Appendix: Bulk diffusion to a train of steps (Chernov's model)

A crystal face that grows from solution by the advance of parallel steps takes up solute along lines. This appendix derives the step velocity v and the growth rate R of the face when solute reaches the steps through the liquid, and evaluates both for NaCl(100) under stagnant brine.

1. Premises and notation

The steps are straight and parallel, with height h and spacing λ. The x axis lies in the face, perpendicular to the steps, and the y axis points into the liquid. The field c(x, y) is the number of formula units per volume; for a salt, the ions are counted in neutral groups and share one diffusion coefficient. Ω is the volume of one formula unit in the crystal, and C_e is the concentration at which a step stands still.

(a) h ≪ λ, so all steps are placed in the plane y = 0, at x = nλ with integer n.

(b) Terraces take up no solute: ∂c/∂y = 0 at y = 0 between the steps.

(c) Each step is a line sink: near it, c is a multiple of ln r plus a regular function, where r is the distance from the step. Continuum diffusion is used down to a half-cylinder of radius r₀ = h/π. Its arc length πr₀ equals h, so it has the same area as the step riser.

(d) The step obeys the linear law v = βΩ(c_s − C_e), where β is the kinetic coefficient and c_s is the mean of c over the half-cylinder.

(e) A formula unit occupies the volume Ω in the liquid as well, so crystallisation causes no flow. Transport is by diffusion with a constant coefficient D₀.

(f) The surface moves slowly, vλ/D₀ ≪ 1 and Rδ/D₀ ≪ 1, and the outer concentration is held steady. The field then obeys Laplace's equation, ∂²c/∂x² + ∂²c/∂y² = 0.

(g) The concentration has the value C at height δ above each step, and on the whole level surface of the field through these points. Section 2 shows that this surface approaches the plane y = δ when δ ≫ λ.

(h) C − C_e is small compared with 1/Ω − C_e.

Solute balance. In unit time, unit length of step adds the crystal volume vh, which contains vh/Ω formula units. The displaced liquid already held vh c_s of them, and by (h) this may be replaced by vh C_e. Diffusion supplies the rest, vh(1/Ω − C_e). If G is the integral of ∂c/∂r along the arc of the half-cylinder, then D₀G = vh(1 − ΩC_e)/Ω. With the definition

D = D₀/(1 − ΩC_e)   (1)

the balance becomes

DG = vh/Ω.   (2)

2. The periodic field

Let z = x + iy. The real part of ln(z − nλ) is the logarithm of the distance from step n, and it is harmonic away from that step. Adding the fields of all steps, with the terms n and −n paired so that the series converges, gives a function F(z) with

dF/dz = 1/z + Σ_{n≥1} [1/(z − nλ) + 1/(z + nλ)] = (π/λ) cot(πz/λ).

The last equality is the partial-fraction series of the cotangent. Integration gives F = ln sin(πz/λ) plus a constant. Since |sin(X + iY)|² = sin²X + sinh²Y for real X and Y, the real part without the constant is

Φ(x, y) = ½ ln[sin²(πx/λ) + sinh²(πy/λ)].   (3)

Φ is harmonic away from the steps and has period λ. It is even in y, so ∂Φ/∂y = 0 on the terraces, as (b) requires. The field is therefore

c = AΦ + B,   (4)

with constants A and B. No other periodic field has the same sink strength A and the same value on the outer surface. The difference w of two such fields would be regular and harmonic, vanish on the outer surface and have no normal derivative at y = 0. Green's theorem over one period then makes the integral of |∇w|² zero, so w is constant, and the constant is zero.

The outer surface. Put p = πδ/λ. Above a step, at x = 0 and y = δ, equation (3) gives Φ = ln sinh p. The level surface through this point satisfies

sinh²(πy/λ) = sinh²p − sin²(πx/λ).

It extends over all x if sinh p > 1, which is assumed from here on. The surface is lowest above the middle of a terrace, where πy/λ = q with sinh²p − sinh²q = 1. This is the same as sinh(p + q) sinh(p − q) = 1. For large p it gives p − q → 2e^(−2p), so the sag of the surface, (λ/π)(p − q), vanishes exponentially as δ/λ grows.

3. Matching to a step

Near the step at x = 0 write x = r cos θ, y = r sin θ and ρ = πr/λ. Expanding ln|sin(πz/λ)| gives

Φ = ln ρ − (ρ²/6) cos 2θ + …,   (5)

where every further term is a power of ρ times the cosine of an even multiple of θ. Each of these cosines integrates to zero over 0 < θ < π. Two results follow.

First, the mean of Φ over the half-cylinder is ln(πr₀/λ) = ln(h/λ), so

c_s = A ln(h/λ) + B.   (6)

Second, the gradient integrated along the arc is

G = ∫₀^π (∂c/∂r) r dθ = πA.   (7)

The far field confirms (7). For large y, ∂Φ/∂y → π/λ, so the gradient integrated across one period is A(π/λ)λ = πA. All solute that crosses the layer within one period enters one step.

4. The step velocity

Premise (g) gives C = A ln sinh p + B. Subtracting (6) yields

C − c_s = AL,  L = ln[(λ/h) sinh(πδ/λ)].   (8)

From (2) and (7), A = vh/(πDΩ), so the concentration drop in the liquid is

C − c_s = vhL/(πDΩ).

The kinetic law (d) gives the drop at the step,

c_s − C_e = v/(βΩ).

Adding the two drops eliminates c_s:

C − C_e = (v/Ω)[1/β + hL/(πD)].

Solving for v gives

v = βΩ(C − C_e) / {1 + (βh/(πD)) ln[(λ/h) sinh(πδ/λ)]}.   (9)

5. Dependence on the step spacing

Differentiating L at fixed δ and h gives

dL/dλ = (1 − p coth p)/λ.

Since tanh p < p for p > 0, the product p coth p exceeds 1 and the derivative is negative. For C > C_e, v therefore rises with λ: steps that stand closer together share the solute and advance more slowly.

The growth rate of the face is R = vh/λ, because a height h is added each time a step travels the distance λ. Equation (9) becomes

Ω(C − C_e)/R = λ/(βh) + λL/(πD).   (10)

The first term rises with λ. For the second,

d(λL)/dλ = L + 1 − p coth p = ln(λ/h) + 1 + g(p),  g(p) = ln sinh p − p coth p.

Here g′(p) = p/sinh²p > 0, so g is larger than its value at sinh p = 1, which is −√2 ln(1 + √2). The derivative of λL is thus positive whenever λ > 1.28 h, and premise (a) ensures this. A denser train has slower steps, yet its face grows faster.

6. The limit set by the boundary layer

The identity ln sinh p = p − ln 2 + ln(1 − e^(−2p)) turns (10) into

Ω(C − C_e)/R = λ/(βh) + δ/D + (λ/(πD)) [ln(λ/(2h)) + ln(1 − e^(−2πδ/λ))].   (11)

The three terms act as resistances in series: attachment at the steps, diffusion across a plane layer, and convergence of the flux onto the lines. For δ ≫ λ the last logarithm vanishes. The second term then dominates under two conditions:

λ/(βh) ≪ δ/D  (fast kinetics),

(λ/π) ln(λ/(2h)) ≪ δ  (weak convergence resistance).

Under both conditions

R → DΩ(C − C_e)/δ.   (12)

Neither β, h nor λ remains in this limit. The face grows like a plane sink held at C_e, and the step velocity v = Rλ/h becomes proportional to λ. At fixed δ/λ the second condition also limits λ/h, since the convergence term grows with ln(λ/h).

In the opposite case of slow kinetics, (βh/(πD))L ≪ 1, equation (9) gives v → βΩ(C − C_e), and the steps advance independently of one another.

7. Illustration: NaCl(100) in stagnant brine

The temperature is 300 K. The compiled lattice constant of halite is a = 5.64 Å (listed by Wikipedia). The rock-salt cell contains four formula units, and its (100) layers are a/2 apart. For steps one layer high,

h = a/2 = 0.282 nm,
Ω = a³/4 = 0.0449 nm³.

The remaining quantities are assumed parameters of a model brine:

step spacing λ = 20 nm
layer thickness δ = 0.1 mm
diffusion coefficient D₀ = 1.5 × 10⁻⁵ cm²/s
kinetic coefficient β = 1 cm/s
equilibrium concentration C_e = 3 × 10²¹ cm⁻³
excess concentration C − C_e = 3 × 10¹⁹ cm⁻³

The excess is 0.0016 of 1/Ω − C_e, in keeping with premise (h). With ΩC_e = 0.135, equation (1) gives D = 1.73 × 10⁻⁵ cm²/s.

The terms of equation (11) are

attachment: λ/(βh) = 70.9 s/cm,
plane layer: δ/D = 577 s/cm,
convergence: 0.131 s/cm.

Their sum and Ω(C − C_e) = 0.00135 give

R = 20.8 nm/s,
v = Rλ/h = 1.47 µm/s.

The limit (12) alone would give 23.3 nm/s, so R is 0.890 of the limiting rate. Nearly all of the difference comes from attachment, because the convergence term is less than one hundredth of the attachment term. The excess concentration left at the steps is c_s − C_e = v/(βΩ), which is 0.109 of C − C_e.

The growth rate stays near the plane-layer limit (12) when the steps are dense, and falls towards the rate of independent steps, βhΩ(C − C_e)/λ, as they move apart. The plot shows R from equation (11) against λ, with δ = 0.1 mm, β = 1 cm/s and the other parameters of the model brine held fixed. The two limits cross at λ = βhδ/D = 163 nm, where attachment and the plane layer offer equal resistance.

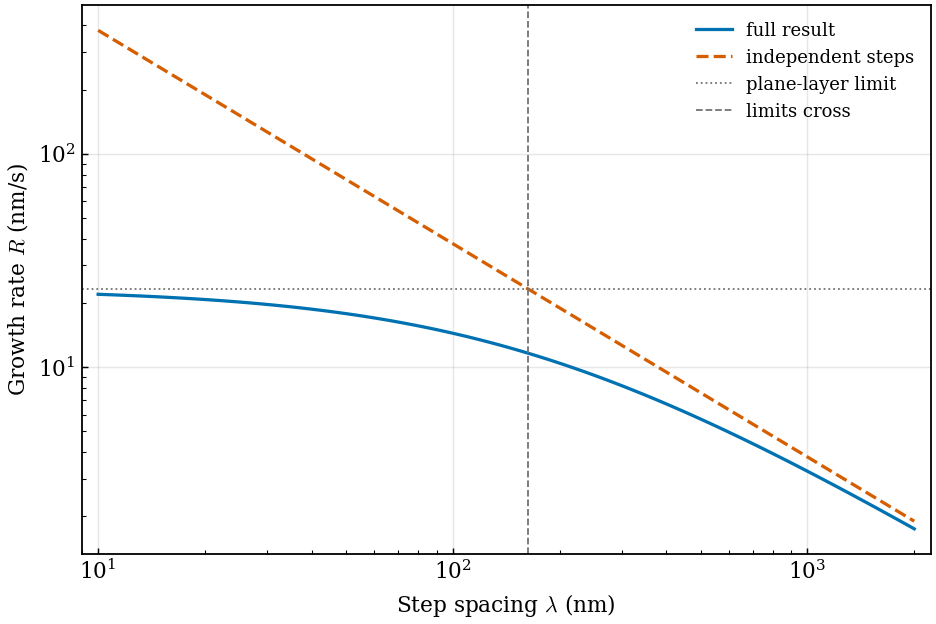

The slowness conditions in (f) can now be checked: vλ/D₀ = 2.0 × 10⁻⁵ and Rδ/D₀ = 0.0014, both far below 1. In this model brine, diffusion across the stagnant layer is the largest of the three resistances and sets most of the growth rate of the face.